TE LEAKAGE IN A COUPLING-LENGTH POLARISATION SPLITTER

A guided derivation. At each line marked PREDICT, cover the text below it, write down your own next step, and then read on.

1. THE QUESTION

Two identical silicon strips run side by side along the z direction. A subwavelength grating, made of silicon bridges repeated with period Λ, joins them over a length L. Light enters strip 1 in two polarisations. L is chosen so that all the TM light leaves through strip 2. The TE light is meant to stay in strip 1, but part of it crosses as well.

Let Lc_TE and Lc_TM be the transfer lengths of the two polarisations, defined in section 6, and let R = Lc_TE/Lc_TM. The derivation will show that the fraction of the launched TE power that wrongly crosses is

   η = sin²(π/(2R)),

and that, for R > 1, η lies below 1 percent when R exceeds 15.68, and not otherwise.

2. CONVENTIONS AND PREMISES

TE denotes the strip mode whose electric field lies mainly in the plane of the chip. TM denotes the mode whose electric field is mainly perpendicular to that plane. Fields vary in time as exp(−iωt), so a forward wave gains a phase factor exp(iφ) with positive φ as it advances.

For one polarisation, a₁ and a₂ are the mode amplitudes in strips 1 and 2. They are scaled so that |a₁|² and |a₂|² are the powers in the two strips, and the total power is |a₁|² + |a₂|². The amplitudes are read at planes one grating period apart.

The premises are these.

P1. The light has a single wavelength, and the structure responds linearly. Each strip carries one forward mode of each polarisation.

P2. The structure does not convert TE into TM or TM into TE.

P3. The structure is mirror symmetric about the plane midway between the strips. The reference mode of strip 2 is the mirror image of the reference mode of strip 1.

P4. No power is absorbed, radiated or reflected. Whatever the input, |a₁|² + |a₂|² is the same after a period as before it.

P5. All periods are identical, the bridged section holds a whole number N of them, and the strips exchange no power outside it. Hence L = NΛ.

By P2 each polarisation can be treated alone. Sections 3 to 6 therefore apply to TE and to TM separately, with different parameters.

3. ONE PERIOD: WHAT SYMMETRY ALLOWS

By P1, the amplitudes after one period are linear combinations of those before it:

   a₁(after) = t₁₁ a₁ + t₁₂ a₂
   a₂(after) = t₂₁ a₁ + t₂₂ a₂

These are four complex numbers.

PREDICT: How many of the four are independent once the mirror symmetry is used?

The mirror operation swaps a₁ and a₂. By P3, swapping first and then crossing a period must give the same result as crossing the period first and then swapping.

Take an input (a₁, a₂). Swapping first gives (a₂, a₁), and the period then produces

   (t₁₁ a₂ + t₁₂ a₁,  t₂₁ a₂ + t₂₂ a₁).

Crossing first and swapping afterwards produces

   (t₂₁ a₁ + t₂₂ a₂,  t₁₁ a₁ + t₁₂ a₂).

The two results agree for every a₁ and a₂. Comparing coefficients gives t₁₂ = t₂₁ and t₁₁ = t₂₂. Two independent numbers remain. Call them p for staying and q for crossing:

   a₁(after) = p a₁ + q a₂
   a₂(after) = q a₁ + p a₂

The same p stands in both lines, so light that stays in strip 1 gains the same phase as light that stays in strip 2. This equality is what is meant here by a synchronous coupler.

4. ONE PERIOD: WHAT POWER CONSERVATION ALLOWS

PREDICT: Which inputs pass through a period with their shape unchanged, apart from a common factor?

Try equal amplitudes, a₁ = a₂ = s. Both outputs equal (p + q)s. The even combination therefore keeps its shape and is multiplied by p + q.

Now try opposite amplitudes, a₁ = s and a₂ = −s. The outputs are (p − q)s and −(p − q)s. The odd combination keeps its shape and is multiplied by p − q.

These two combinations are the even and odd supermodes of the bridged pair. By P4 neither may gain or lose power, so |p + q| = 1 and |p − q| = 1. A complex number of modulus one is a pure phase factor:

   p + q = exp(iφₑ)
   p − q = exp(iφₒ)

Here φₑ and φₒ are the phases gained per period by the even and the odd supermode.

Half the sum of these lines is p, and half their difference is q. To simplify them, introduce the mean phase σ = (φₑ + φₒ)/2 and the phase slip δ = φₑ − φₒ. Then φₑ = σ + δ/2 and φₒ = σ − δ/2, and

   p = exp(iσ) [exp(iδ/2) + exp(−iδ/2)]/2 = exp(iσ) cos(δ/2)
   q = exp(iσ) [exp(iδ/2) − exp(−iδ/2)]/2 = i exp(iσ) sin(δ/2)

As a check, |p|² + |q|² = cos²(δ/2) + sin²(δ/2) = 1. Light launched in one strip keeps its total power.

The phases φₑ and φₒ are each defined up to a multiple of 2π. Choose them so that −π < δ ≤ π. Assume also that δ is not zero; with δ = 0 the formula gives q = 0, and nothing crosses.

5. MANY PERIODS

Launch unit power in strip 1, so that a₁ = 1 and a₂ = 0. After one period the power in strip 2 is |q|² = sin²(δ/2).

PREDICT: Is the power in strip 2 after two periods twice this value?

Amplitudes add, so count the routes. Light can cross in the first period and stay in the second, or stay in the first and cross in the second. Each route contributes the amplitude pq, and the sum is

   2pq = 2i exp(2iσ) sin(δ/2) cos(δ/2) = i exp(2iσ) sin δ.

The power in strip 2 is sin²δ = 4 sin²(δ/2) cos²(δ/2). This is 4cos²(δ/2) times the one-period value. When δ is small the factor is close to four, because two equal amplitudes in phase carry four times the power of one.

Counting routes becomes laborious for N periods.

PREDICT: Which description of the input avoids the counting?

Use the supermodes, since each is merely multiplied by a phase factor in every period. The input is a sum of an even part and an odd part:

   (1, 0) = (1/2, 1/2) + (1/2, −1/2)

After N identical periods the even part has been multiplied by exp(iNφₑ) and the odd part by exp(iNφₒ). Adding the parts in each strip gives

   a₁ = [exp(iNφₑ) + exp(iNφₒ)]/2 = exp(iNσ) cos(Nδ/2)
   a₂ = [exp(iNφₑ) − exp(iNφₒ)]/2 = i exp(iNσ) sin(Nδ/2)

For N = 2 the second line reproduces the result of the route count.

The mean phase has modulus one and drops out of the powers. The crossed fraction X and the fraction that stays are

   X = |a₂|² = sin²(Nδ/2)
   1 − X = |a₁|² = cos²(Nδ/2)

The sign of δ has no effect on X, because the sine is squared. Nor does the choice made for the phases in section 4: adding 2π to δ adds Nπ to Nδ/2, which leaves sin² unchanged.

6. THE TRANSFER LENGTH

Since N = L/Λ, the crossed fraction can be written as a function of length:

   X = sin²(|δ|L/(2Λ))

PREDICT: At what length does this function first reach one?

As L grows from zero, the argument grows from zero, and sin² first reaches one when the argument is π/2. Setting |δ|Lc/(2Λ) = π/2 gives the transfer length

   Lc = πΛ/|δ|.

If Lc/Λ is a whole number, Lc is the shortest bridged length that gives complete transfer. If it is not, Lc is the length at which the smooth curve through the values at whole periods first reaches one. The formula for X at whole periods holds in both cases.

Solving for |δ|/Λ and inserting it into X gives

   X = sin²(πL/(2Lc)).

All details of the bridges that matter to the crossed fraction are now contained in the one length Lc.

The same length can be expressed through effective indices. Let λ be the vacuum wavelength and define nₑ and nₒ by φₑ = 2πnₑΛ/λ and φₒ = 2πnₒΛ/λ. With Δn = nₑ − nₒ,

   δ = 2πΔnΛ/λ   and   Lc = πΛ/|δ| = λ/(2|Δn|).

The period cancels in the last expression. A small index difference between the supermodes means a long transfer length.

7. CUTTING THE COUPLER FOR TM

Bring the two polarisations together. They share the length L, but each has its own phase slip and therefore its own transfer length. The formula of section 6 gives

   X_TM = sin²(πL/(2Lc_TM))
   X_TE = sin²(πL/(2Lc_TE))

Choose the TM phase slip so that Lc_TM is a whole number of periods, and cut the bridged section to L = Lc_TM. Then X_TM = sin²(π/2) = 1, and all the TM power leaves through strip 2.

PREDICT: What does the TE expression become? Write it in terms of R before reading on.

Substituting L = Lc_TM gives πL/(2Lc_TE) = (π/2)(Lc_TM/Lc_TE) = π/(2R). The leakage is therefore

   η = X_TE = sin²(π/(2R)).

The TE fraction that correctly stays in strip 1 is 1 − η = cos²(π/(2R)).

Since Lc = λ/(2|Δn|) for each polarisation, the ratio is also R = |Δn_TM|/|Δn_TE|. A large R requires the bridges to split the TM supermodes much more strongly than the TE supermodes.

8. FROM A LEAKAGE LIMIT TO A RATIO

Suppose the leakage must stay below a limit ε, with 0 < ε < 1. An inequality for η can be turned into a single threshold for R if η changes in one direction as R grows.

PREDICT: Does η fall steadily as R grows? For which R can you prove it?

Differentiate with the chain rule. The derivative of sin²x with respect to x is 2 sin x cos x = sin 2x, and the derivative of π/(2R) with respect to R is −π/(2R²). Hence

   dη/dR = −(π/(2R²)) sin(π/R).

For R > 1 the angle π/R lies between 0 and π, so its sine is positive and the derivative is negative. The leakage falls steadily from one, its value at R = 1, towards zero as R grows without bound.

The threshold is the ratio at which η = ε. For R > 1 the angle π/(2R) lies between 0 and π/2, where the sine is positive. Taking the positive square root gives

   sin(π/(2R)) = √ε,   so   π/(2R) = arcsin √ε.

Because η falls as R rises, the requirement η < ε is equivalent to

   R > R_min,   with   R_min = π/(2 arcsin √ε).

For ε = 1 percent this gives R_min = 15.68.

PREDICT: Why is the condition R > 1 stated with the result? Try R = 1/2 in the leakage formula.

At R = 1/2 the leakage is sin²π = 0, although R is far below the threshold. The TE light has then crossed to strip 2 and returned to strip 1 within one TM transfer length. By continuity, ratios close to 1/2 also give small leakage. The single threshold therefore belongs to the branch R > 1, in which the TE light has not yet completed its first crossing.

9. A RULE WITHOUT THE ARCSINE

PREDICT: If the sine is replaced by its argument, is the resulting estimate of the leakage too high or too low?

Let x = π/(2R), with 0 < x < π/2. On this interval cos t < 1 for 0 < t ≤ x. Integrating from 0 to x gives sin x < x. Squaring these positive quantities gives

   η < π²/(4R²).

The estimate is too high, so a design based on it is safe. If R ≥ π/(2√ε), then π²/(4R²) ≤ ε, and hence η < ε. For ε = 1 percent this sufficient ratio is 15.708, slightly above R_min.

A bound from below shows how close the estimate is. Integrating sin t < t from 0 to x gives 1 − cos x < x²/2, or cos x > 1 − x²/2. Integrating once more gives

   sin x > x − x³/6 = x(1 − x²/6).

The bracket is positive, because x² < π²/4 < 6. Squaring therefore preserves the inequality:

   sin²x > x²(1 − x²/6)² = x²(1 − x²/3 + x⁴/36) > x²(1 − x²/3).

Together the two bounds read

   x²(1 − x²/3) < η < x²,   with x = π/(2R).

The estimate x² exceeds the leakage by less than the fraction x²/3 of itself. As R grows this fraction tends to zero, and R²η tends to π²/4. In this limit, doubling R divides the leakage by four.

The leakage falls steadily and meets the limit of 1 percent at R_min = 15.68, while the estimate lies clearly above it near R = 1 and merges with it at large R. The figure shows η and π²/(4R²) against R on logarithmic axes, for a coupler cut to L = Lc_TM.

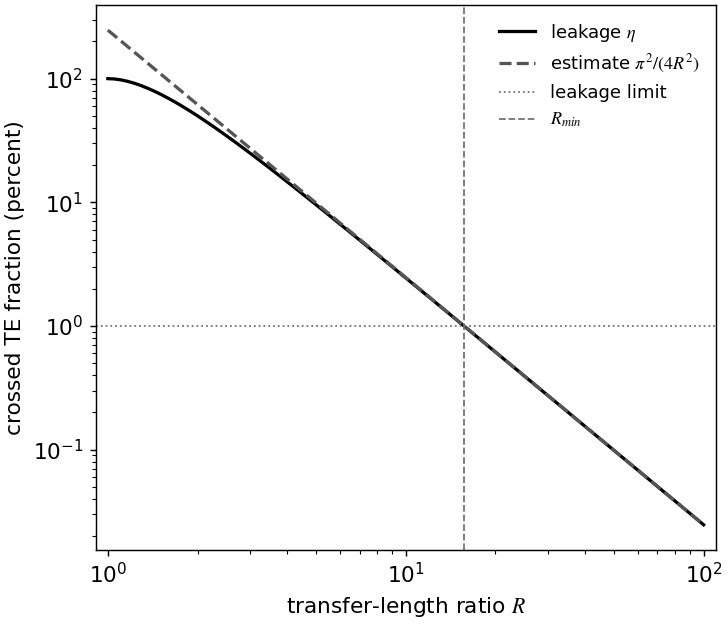

10. WHAT THE RESULT RESTS ON

Each premise has done a definite piece of work. P1 made the period a linear map between two amplitudes. P2 allowed the polarisations to be treated separately. P3 made the two staying coefficients equal and the two crossing coefficients equal. P4 turned the supermode factors into pure phases. P5 turned N periods into N equal phase steps.

The leakage formula holds under these premises for a coupler cut to one TM transfer length. The threshold R_min needs the further condition R > 1. Both lengths in R are taken at the same wavelength.

PREDICT: Before the numbers, list the quantities you need to find η for a given splitter.

Two are enough: Lc_TM, which is the cut length, and Lc_TE. The second follows from λ and Δn_TE.

11. NUMERICAL ILLUSTRATION: STRIPS BRIDGED BY A SUBWAVELENGTH GRATING

Consider a model splitter at a vacuum wavelength of 1550 nm with a grating period of 200 nm. Two parameters are assumed. Complete TM transfer takes 50 periods, and the TE supermodes differ in effective index by Δn_TE = 0.004. The results below are those of this model.

First compare the photon energy with the band gap of silicon. The photon energy is hc/λ = 0.800 eV. The compiled fundamental gap at 300 K is 1.12 eV (Wing 2021). A single photon alone therefore lacks the energy to lift an electron across the gap, so this process does not conflict with the lossless premise P4.

Step 1. The cut length is the TM transfer length:

   L = Lc_TM = 50 × 200 nm = 10 µm

The corresponding TM index difference is λ/(2L) = 0.0775.

Step 2. The TE transfer length follows from the assumed index difference:

   Lc_TE = λ/(2Δn_TE) = 194 µm

Step 3. The ratio of the two lengths is

   R = Lc_TE/Lc_TM = 19.4

PREDICT: Is the leakage above or below 1 percent? Decide by comparing R with R_min = 15.68, without evaluating a sine.

R exceeds R_min, so the leakage must lie below the limit.

Step 4. The leakage formula gives

   η = sin²(π/(2R)) = 0.656 percent

The estimate π²/(4R²) gives 0.657 percent, which lies above η as section 9 requires.

Step 5. If equal TE and TM powers are launched in strip 1, strip 2 delivers all the TM power and the fraction η of the TE power. The TM-to-TE power ratio there is 1/η, or 10 log₁₀(1/η) = 21.8 dB. Strip 1 delivers 99.3 percent of the launched TE power and no TM power.

Step 6. The threshold can also be turned into a tolerance on the TE index difference. With L fixed, the condition Lc_TE > R_min L becomes

   Δn_TE < λ/(2R_min L) = 0.00494

The assumed Δn_TE satisfies this condition. In this model, a cut of 10 µm sends all the TM light to strip 2 and keeps the TE leakage below 1 percent.